# Where the gate voltage turns around

A 30 nm SiO₂ film on silicon contains empty electron traps and a large initial density of empty hole traps. Injected carriers fill both, and the gate voltage drifts first down and then up. This guide derives the fluence at the reversal in two ways. At each **Predict** prompt, write down an answer before reading on.

## Setting up the drift

Let $P\ge 0$ be the number of electrons injected per unit area. The gate voltage $V$ is measured relative to the silicon, and its shift $\Delta V(P)$ is taken with the oxide field at the silicon interface, the silicon band bending and the work-function difference held fixed.

Place a sheet of charge $Q$ per unit area at distance $x$ from the gate in an oxide of thickness $d$ and permittivity $\varepsilon$. Count the field as positive when it points from gate to silicon. If the field beyond the sheet is $E$, Gauss's law gives $E-Q/\varepsilon$ between gate and sheet. The voltage across the oxide is

$$\left(E-\frac{Q}{\varepsilon}\right)x+E(d-x)=Ed-\frac{Qx}{\varepsilon}.$$

With $E$ fixed, the sheet shifts the gate voltage by $-Qx/\varepsilon$.

**Predict.** Which way does each trapped carrier move the gate voltage?

A trapped electron has $Q<0$ and moves it up; a trapped hole has $Q>0$ and moves it down.

Let $N_e$ and $N_h$ be the trap densities per unit area, and $x_e$ and $x_h$ the mean distances of the two kinds of trap from the gate. Every trap of one kind sees the same fluence and has the same capture cross section, so these mean distances also hold for the filled traps. Let $n_e$ and $n_h$ be the filled densities. Captured carriers stay captured, and no traps are created. The hole fluence is $\gamma P$ with constant $\gamma$. With capture cross sections $\sigma_e$ and $\sigma_h$,

$$\frac{dn_e}{dP}=k_e(N_e-n_e),\qquad \frac{dn_h}{dP}=k_h(N_h-n_h),$$

where $k_e=\sigma_e$ and $k_h=\gamma\sigma_h$. For traps empty at $P=0$, the solutions are $n_i=N_i(1-e^{-k_iP})$, with $i=e,h$. Superposing the two voltage shifts gives

$$\Delta V(P)=A_e\left(1-e^{-k_eP}\right)-A_h\left(1-e^{-k_hP}\right),\qquad A_i=\frac{qN_ix_i}{\varepsilon},$$

where $q$ is the elementary charge. All four constants $A_e,A_h,k_e,k_h$ are positive. Two conditions define the case studied here:

$$k_h>k_e,\qquad A_hk_h>A_ek_e.$$

The claim is that the drift reverses once, from downward to upward, at

$$\boxed{P^*=\frac{1}{k_h-k_e}\ln\frac{A_hk_h}{A_ek_e}}$$

## Route 1: a race between two rates

This route starts from the capture equations and does not use the integrated curve. Define the voltage contributions per unit fluence as

$$R_e=\frac{qx_e}{\varepsilon}\frac{dn_e}{dP},\qquad R_h=\frac{qx_h}{\varepsilon}\frac{dn_h}{dP}.$$

Then $d\Delta V/dP=R_e-R_h$. Each rate is proportional to the density of free traps, and that density decays at the relative rate $k_i$. Hence

$$\frac{dR_e}{dP}=-k_eR_e,\qquad \frac{dR_h}{dP}=-k_hR_h.$$

The traps are empty at the start, so $R_e(0)=A_ek_e$ and $R_h(0)=A_hk_h$. Both rates start positive and decay exponentially, so both stay positive at every finite fluence.

**Predict.** Holes win the race at $P=0$. Which single quantity shows when electrons overtake them?

The ratio $\rho=R_e/R_h$ does. Its logarithmic derivative is the difference of the two logarithmic derivatives:

$$\frac{1}{\rho}\frac{d\rho}{dP}=-k_e-(-k_h)=k_h-k_e.$$

Integrating from zero fluence gives

$$\rho(P)=\rho_0e^{(k_h-k_e)P},\qquad \rho_0=\frac{A_ek_e}{A_hk_h}<1.$$

Now write the slope of the drift as

$$\frac{d\Delta V}{dP}=R_h(\rho-1).$$

**Predict.** How many times can this slope change sign?

The factor $R_h$ is positive, so the sign is that of $\rho-1$. Because $k_h>k_e$, the ratio rises strictly and without bound. It starts below 1 and therefore crosses 1 once. Setting $\rho(P^*)=1$ gives

$$e^{(k_h-k_e)P^*}=\frac{1}{\rho_0}=\frac{A_hk_h}{A_ek_e},$$

and the logarithm gives the boxed result. The slope is negative before $P^*$ and positive after it.

## Route 2: an inequality without derivatives

This route takes the curve $\Delta V(P)$ as its starting point and compares its heights directly. Introduce

$$u=e^{-k_eP},\qquad r=\frac{k_h}{k_e}>1.$$

As $P$ grows from zero, $u$ falls strictly from 1 towards 0.

**Predict.** What does the hole exponential become in terms of $u$?

It becomes a power: $e^{-k_hP}=u^r$. The shift is then

$$\Delta V=A_e-A_h+f(u),\qquad f(u)=A_hu^r-A_eu.$$

The task is now to find how $f$ varies on $0<u\le 1$. Bernoulli's inequality states that, for real $r>1$ and $z>0$,

$$z^r\ge 1+r(z-1),$$

with equality only at $z=1$. Put $z=u/v$ with $u,v>0$, multiply by $A_hv^r$ and subtract $A_eu$. Rearranged, this reads

$$f(u)\ge f(v)+m(v)(u-v),\qquad m(v)=A_hrv^{r-1}-A_e,$$

with strict inequality for $u\ne v$.

**Predict.** Which choice of $v$ turns the right-hand side into a constant floor?

The choice $v=u_0$ with $m(u_0)=0$ does:

$$u_0=\left(\frac{A_e}{rA_h}\right)^{1/(r-1)}=\left(\frac{A_ek_e}{A_hk_h}\right)^{k_e/(k_h-k_e)}.$$

The second condition on the constants makes the bracket smaller than 1, so $0<u_0<1$ and this point is reached at a positive fluence. The inequality becomes $f(u)\ge f(u_0)$, with equality only at $u=u_0$. The minimum therefore lies at

$$P^*=-\frac{\ln u_0}{k_e}=\frac{1}{k_h-k_e}\ln\frac{A_hk_h}{A_ek_e}.$$

A single lowest point does not by itself exclude smaller reversals elsewhere. The same inequality settles this, because $m(v)$ increases with $v$ and vanishes at $u_0$. Take two fluences $P_1<P_2$, with $u_1>u_2$.

- **Both at or before $P^*$.** Here $u_1>u_2\ge u_0$, so $m(u_2)\ge 0$. Setting $u=u_1$ and $v=u_2$ gives $f(u_1)-f(u_2)>m(u_2)(u_1-u_2)\ge 0$. The voltage falls from $P_1$ to $P_2$.
- **Both at or after $P^*$.** Here $u_2<u_1\le u_0$, so $m(u_1)\le 0$. Setting $u=u_2$ and $v=u_1$ gives $f(u_2)-f(u_1)>m(u_1)(u_2-u_1)\ge 0$. The voltage rises from $P_1$ to $P_2$.

The drift thus reverses once. The route also supplies the depth of the turn. Since $A_e=rA_hu_0^{r-1}$,

$$\Delta V(P^*)=A_e-A_h-(r-1)A_hu_0^r.$$

## What each route assumes

Both routes use positive constants $A_e,A_h,k_e,k_h$ and the two stated conditions.

**Route 1** assumes the differential capture laws: each rate is proportional to the free traps of its kind, with a constant coefficient. It needs the initial rates but not the integrated voltage.

**Route 2** assumes the two-exponential curve itself and Bernoulli's inequality for a real exponent above 1. It uses neither a derivative nor a rate equation. It therefore applies to any curve of this form, whatever mechanism produced it. Adding a constant to the voltage changes neither its comparisons nor $P^*$.

## Try it on the 30 nm oxide

The following model parameters are assumed.

| Quantity | Electron traps | Hole traps |
|---|---:|---:|
| Density (cm⁻²) | 10¹² | 4 × 10¹² |
| Mean distance from gate (nm) | 15 | 25 |
| Capture cross section (cm²) | 10⁻¹⁷ | 10⁻¹⁴ |

The relative permittivity is assumed to be 3.9, and the ratio of hole to electron fluence is assumed to be $\gamma=$ 0.01. These inputs give $A_e=$ 0.696 V, $A_h=$ 4.64 V and $k_h/k_e=$ 10. Both conditions are met, and the turn-around fluence is

$P^*=$ 4.67 × 10¹⁶ cm⁻².

**Predict.** Are the hole traps full when the drift reverses?

No. A fraction $e^{-k_hP^*}$, or 0.941 %, is still free, while 37.3 % of the electron traps are filled. The reversal marks equal voltage rates, as the condition $\rho=1$ states.

| $P/P^*$ | Electron part (V) | Hole part (V) | $\Delta V$ (V) |
|---|---:|---:|---:|
| 0 | 0 | 0 | 0 |
| 1/2 | 0.145 | -4.190 | -4.045 |
| 1 | 0.260 | -4.596 | -4.337 |
| 2 | 0.422 | -4.639 | -4.217 |
| 4 | 0.588 | -4.640 | -4.051 |

**Predict.** Will the gate voltage climb back to its starting value?

It will not in this model. After $P^*$ the shift rises strictly towards $A_e-A_h=$ −3.94 V, which is negative. A reversal of the drift does not imply a return to zero shift.

How much of its initial fall does the gate voltage recover after the turn? The curve shows $\Delta V(P)$ for the 30 nm oxide, with the tabulated trap parameters, the relative permittivity 3.9 and $\gamma=$ 0.01 held fixed. The voltage drops steeply by 4.34 V up to $P^*$, then climbs slowly towards $A_e-A_h$, a recovery of at most 0.393 V.

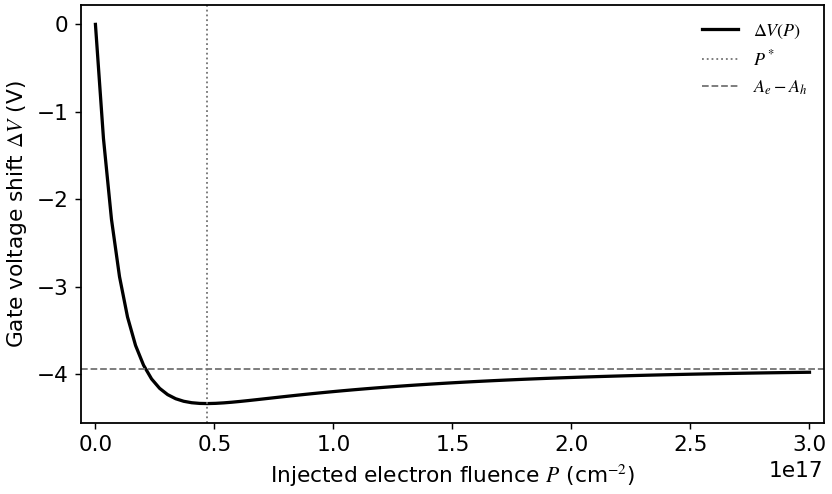

**Predict.** What happens to $P^*$ if the initial hole-trap density is doubled and all else is kept?

Only $A_h$ changes, and it doubles. The logarithm gains $\ln 2$, so the reversal moves later by

$$\delta P^*=\frac{\ln 2}{k_h-k_e},$$

which is 7.70 × 10¹⁵ cm⁻² here. A larger initial hole-trap density delays the turn logarithmically.

**Predict.** Does the assumed permittivity affect $P^*$?

It does not. Inserting the definitions of $A_e$ and $A_h$ gives

$$P^*=\frac{1}{\gamma\sigma_h-\sigma_e}\ln\frac{N_hx_h\gamma\sigma_h}{N_ex_e\sigma_e}.$$

The permittivity scales both voltage amplitudes equally and cancels from their ratio. The depth of the turn is inversely proportional to the permittivity, while the capture constants and the ratio $N_hx_h/(N_ex_e)$ set the fluence of the turn.